# Finite penetration depth for wall reactions of order below one

## Model and conventions

- Straight cylindrical hole, diameter $d$, depth $H$, sealed at the bottom. Depth coordinate $z$ runs from the mouth, $z=0$, to the bottom, $z=H$.
- Precursor density $n(z)$, uniform over each cross-section, held at $n_0$ at the mouth.
- Transport by diffusion with constant $D$. The film is thin enough that $d$ stays fixed.
- Loss per unit wall area and time: $k n^m$ with $0\le m<1$, taken to hold from $n_0$ down to $n=0$. For $m=0$ the rate is $k$ where $n>0$ and zero where $n=0$.
- Steady state. The bottom disc takes up nothing.

A slice of thickness $dz$ has cross-section $\pi d^2/4$ and wall area $\pi d\,dz$. Its balance is

$$D\,\frac{d^2n}{dz^2}=\frac{4k}{d}\,n^m .$$

With $u=n/n_0$ and the mouth rate $r_0=k n_0^m$,

$$u''=\frac{u^m}{\ell^2},\qquad \ell^2=\frac{dDn_0}{4r_0}=\frac{dD\,n_0^{1-m}}{4k}.\tag{1}$$

Multiply by $2u'$ and integrate:

$$u'^2=\frac{2}{(1+m)\ell^2}\left(u^{1+m}-C\right).\tag{2}$$

The constant $C$ is fixed at the inner end of the profile. The question is how deep the precursor gets when the hole is deeper than its reach.

## The setting

SiH$_4$ at nearly saturated coverage on polysilicon, with fitted order $m=$ 0.3. The hole has $d=$ 100 nm and $H=$ 40 µm. The gas is at 900 K, with a SiH$_4$ partial pressure of 20 Pa at the mouth.

The reaction probability at the mouth is an assumed parameter, $s_0=$ 2 × 10⁻⁵. It is defined by $r_0=s_0n_0\bar v/4$, where $\bar v=\sqrt{8k_BT/(\pi M)}$ is the mean molecular speed and $M$ the molecular mass. All depths below are therefore results of the model.

Further premises: ideal gas, mean free path much longer than $d$, diffuse re-emission from the wall. Then $D=d\bar v/3$, which gives $D=$ 0.257 cm²/s. The mouth rate is $r_0=$ 6.20 × 10¹⁸ m⁻² s⁻¹, and $\ell=$ 12.9 µm.

## Wrong attempt

**This attempt is wrong, and so is its answer.** Equations (1) and (2) are sound; the error enters below.

> **(a)** Let the precursor reach down to an unknown depth $L$. The mouth gives $u(0)=1$.
>
> **(b)** No precursor passes $L$, so $u'(L)=0$. This is all that the end of the profile requires. The density there may keep a residue $u(L)=\nu$; take $\nu=$ 0.1 (assumed).
>
> **(c)** Equation (2) then gives $C=\nu^{1+m}$.
>
> **(d)** Separate variables, with $u'<0$ above $L$:
>
> $$L_w=\ell\sqrt{\frac{1+m}{2}}\int_\nu^1\frac{du}{\sqrt{u^{1+m}-\nu^{1+m}}}.$$
>
> **(e)** Wrong answer: the precursor penetrates to $L_w=$ 22.0 µm, and the wall below stays bare.

## The symptom

**The wall at $L_w$ still reacts.** Its rate there is $\nu^m r_0$, which is 0.501 of the mouth rate. Two continuations below $L_w$ are conceivable.

1. *The density continues smoothly.* By (1), $u''(L_w)=\nu^m/\ell^2>0$, so $u$ has a minimum at $L_w$ and rises below it. Equation (1) is unchanged by reflection about $L_w$, hence $u(L_w+x)=u(L_w-x)$. The gradient at the sealed bottom is then positive, which means precursor entering through the bottom. There is no such source.
2. *The density drops from $\nu n_0$ to zero.* A jump in density has an unbounded gradient, hence an unbounded diffusive flux. This contradicts $u'(L_w)=0$.

**The answer also moves with the arbitrary residue:**

| assumed residue $\nu$ | wrong depth $L_w$ (µm) |
|---|---|
| 0.1 | 22.0 |
| 0.01 | 26.4 |
| 0.001 | 28.2 |

A penetration depth fixed by $d$, $D$, $k$, $m$ and $n_0$ cannot depend on a freely chosen $\nu$.

**The overall balance does not reveal the slip.** Integrating (1) from $0$ to $L_w$ with $u'(L_w)=0$ gives

$$-u'(0)=\frac1{\ell^2}\int_0^{L_w}u^m\,dz .$$

Inflow at the mouth equals consumption down to $L_w$, for every $\nu$.

## The faulty line

Line **(b)**. Zero gradient with a positive density describes a hole whose sealed bottom lies at $L_w$. Here the bottom lies deeper, at $H$, and $L$ is a free boundary between gas and an empty region.

Count the conditions. Equation (1) is of second order, and $L$ is unknown as well, so three conditions are needed:

- $u(0)=1$, the given mouth density;
- $u(L)=0$, since the density is continuous and vanishes below $L$;
- $u'(L)=0$, since the flux is continuous and vanishes below $L$.

Line (b) drops the second and fills the gap with a chosen $\nu$.

## Mended derivation

**Constant.** Put $u=0$ and $u'=0$ into (2). This gives $C=0$.

**Slope.** Since $u''\ge0$ and $u'(L)=0$, the slope is not positive above $L$. Hence

$$u'=-\frac1\ell\sqrt{\frac{2}{1+m}}\;u^{(1+m)/2}.$$

**Profile.** Separate and integrate from the mouth:

$$\int_u^1 v^{-(1+m)/2}\,dv=\frac{2}{1-m}\left(1-u^{(1-m)/2}\right)=\sqrt{\frac{2}{1+m}}\;\frac z\ell .$$

The integral stays finite as $u\to0$ because $(1+m)/2<1$. This is where the order below one enters. Solve for $u$:

$$n=n_0\left(1-\frac{z}{L_p}\right)^{2/(1-m)}\quad(0\le z\le L_p),\qquad n=0\quad(z\ge L_p).$$

**Depth.** The density reaches zero at

$$\boxed{L_p=\frac{\sqrt{2(1+m)}}{1-m}\,\ell=\frac{1}{1-m}\sqrt{\frac{(1+m)\,d\,D\,n_0^{1-m}}{2k}}}$$

**Check by balance.** The mouth inflow is

$$\frac{\pi d^2}{4}\,\frac{2Dn_0}{(1-m)L_p}.$$

The wall consumption is

$$\pi d\,r_0\int_0^{L_p}\left(1-\frac z{L_p}\right)^{2m/(1-m)}dz=\pi d\,r_0L_p\,\frac{1-m}{1+m}.$$

Equating the two returns the boxed $L_p$.

**Uniqueness for $H\ge L_p$.** Let $u_1,u_2$ be two non-negative steady solutions and $w=u_1-u_2$. Then $w(0)=0$ and $w'(H)=0$. Multiply the difference of their equations by $w$ and integrate by parts:

$$-\int_0^H w'^2dz=\frac1{\ell^2}\int_0^H(u_1-u_2)(u_1^m-u_2^m)\,dz\ge0 .$$

The right side is not negative because the rate does not decrease with density. Hence $w'=0$, and with $w(0)=0$ the two solutions coincide. The profile above, with its empty region, is the steady state of the deep hole.

**Role of the rate law near zero.** Suppose the rate became first order below some density. Near the boundary the equation would be linear, $u''=\kappa^2u$ with constant $\kappa$. The conditions $u(L)=u'(L)=0$ would then force $u=0$ throughout that region, and no finite depth would exist. The result rests on the power law down to $n=0$.

## Size of the error

**Mended value.** Insert $D=d\bar v/3$ and $r_0=s_0n_0\bar v/4$:

$$L_p=\frac{d}{1-m}\sqrt{\frac{2(1+m)}{3s_0}} .$$

The speed cancels. The setting gives $L_p=$ 29.7 µm, which is less than $H$, as the derivation requires.

**Ratio of the depths.** In line (d) substitute $u^{1+m}=\nu^{1+m}\cosh^2y$. With

$$q=\frac{1-m}{1+m},\qquad \cosh Y=\nu^{-(1+m)/2},$$

the wrong depth becomes

$$\frac{L_w}{L_p}=g(Y)=q\int_0^Y\left(\frac{\cosh y}{\cosh Y}\right)^{q}dy .$$

**Sign of the error.** Differentiation gives $g'=q(1-g\tanh Y)$. For $e=g-\tanh Y$ it follows that

$$\frac{d}{dY}\left(e\cosh^qY\right)=-(1-q)\cosh^{q-2}Y\le0,\qquad e(0)=0 .$$

Hence $g\le\tanh Y<1$ for $0<\nu<1$: the slip makes the depth too short. Moreover $g'>0$, so the wrong depth grows as $\nu$ falls.

**Limit.** From $\cosh y\ge e^y/2$,

$$g\ge\frac{1-e^{-qY}}{(1+e^{-2Y})^q}\to1\qquad(Y\to\infty).$$

The wrong depth tends to $L_p$ as $\nu\to0$, which restores the missing condition.

$\nu$ is varied in the plot of the wrong depth $L_w$, with $m=$ 0.3, $d=$ 100 nm and $s_0=$ 2 × 10⁻⁵ held fixed; the horizontal line marks the mended depth $L_p$. As $\nu$ falls, the curve rises towards this line and stays below it.

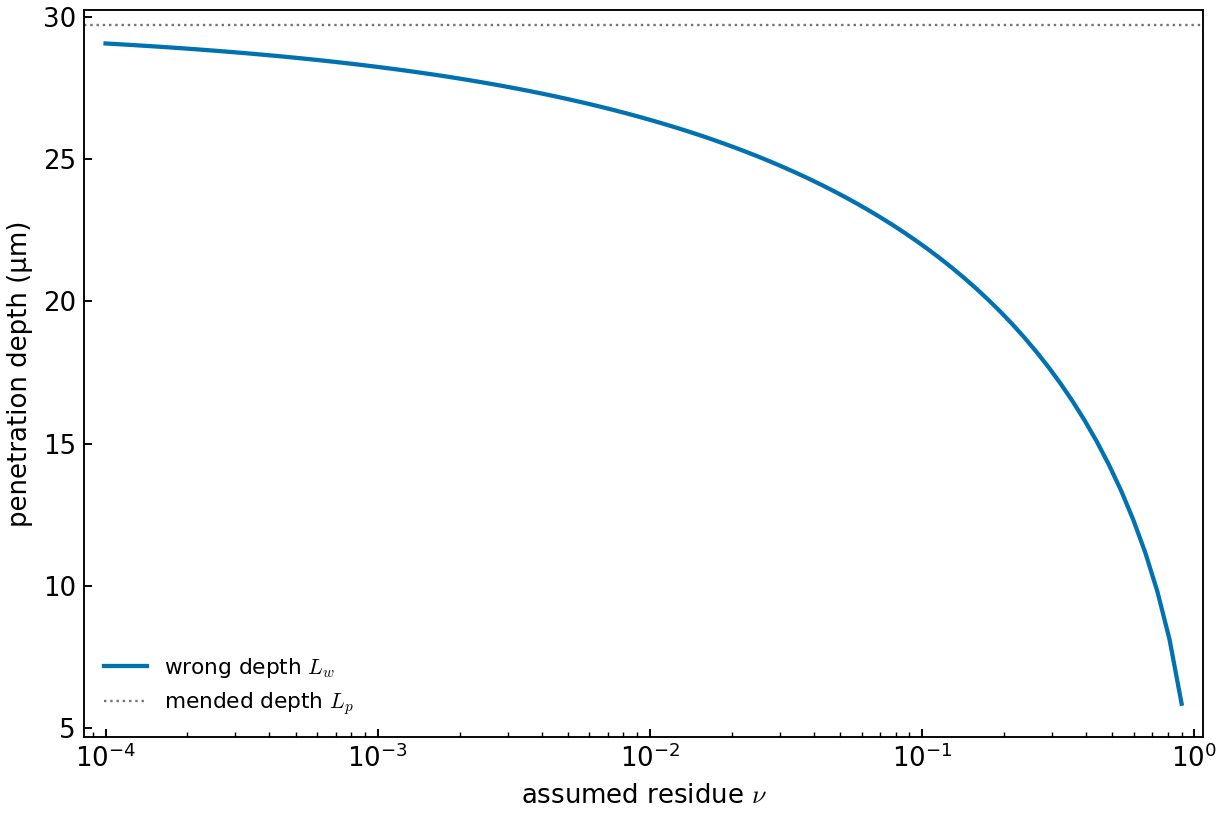

**Numbers for $\nu=$ 0.1:**

| quantity | wrong | mended |
|---|---|---|
| penetration depth (µm) | 22.0 | 29.7 |
| bare wall above the bottom (µm) | 18.0 | 10.3 |
| $n/n_0$ at $z=L_w$ | 0.1 | 0.0214 |

- The depth is too short by 7.75 µm, or 26.1 % of $L_p$.
- Just below $L_w$ the attempt predicts no film. The mended wall rate at $L_w$ is 0.316 of the mouth rate.
- By (2), the mouth inflow of the attempt is $\sqrt{1-\nu^{1+m}}$ times the mended one. It is low by 2.54 %, a smaller relative error than that of the depth.
- At fixed $k$, $T$ and $\nu$, both depths scale as $n_0^{(1-m)/2}$. Doubling the partial pressure multiplies each by 1.27, so this scaling cannot expose the slip. The density and the gradient at the free boundary can: both must vanish.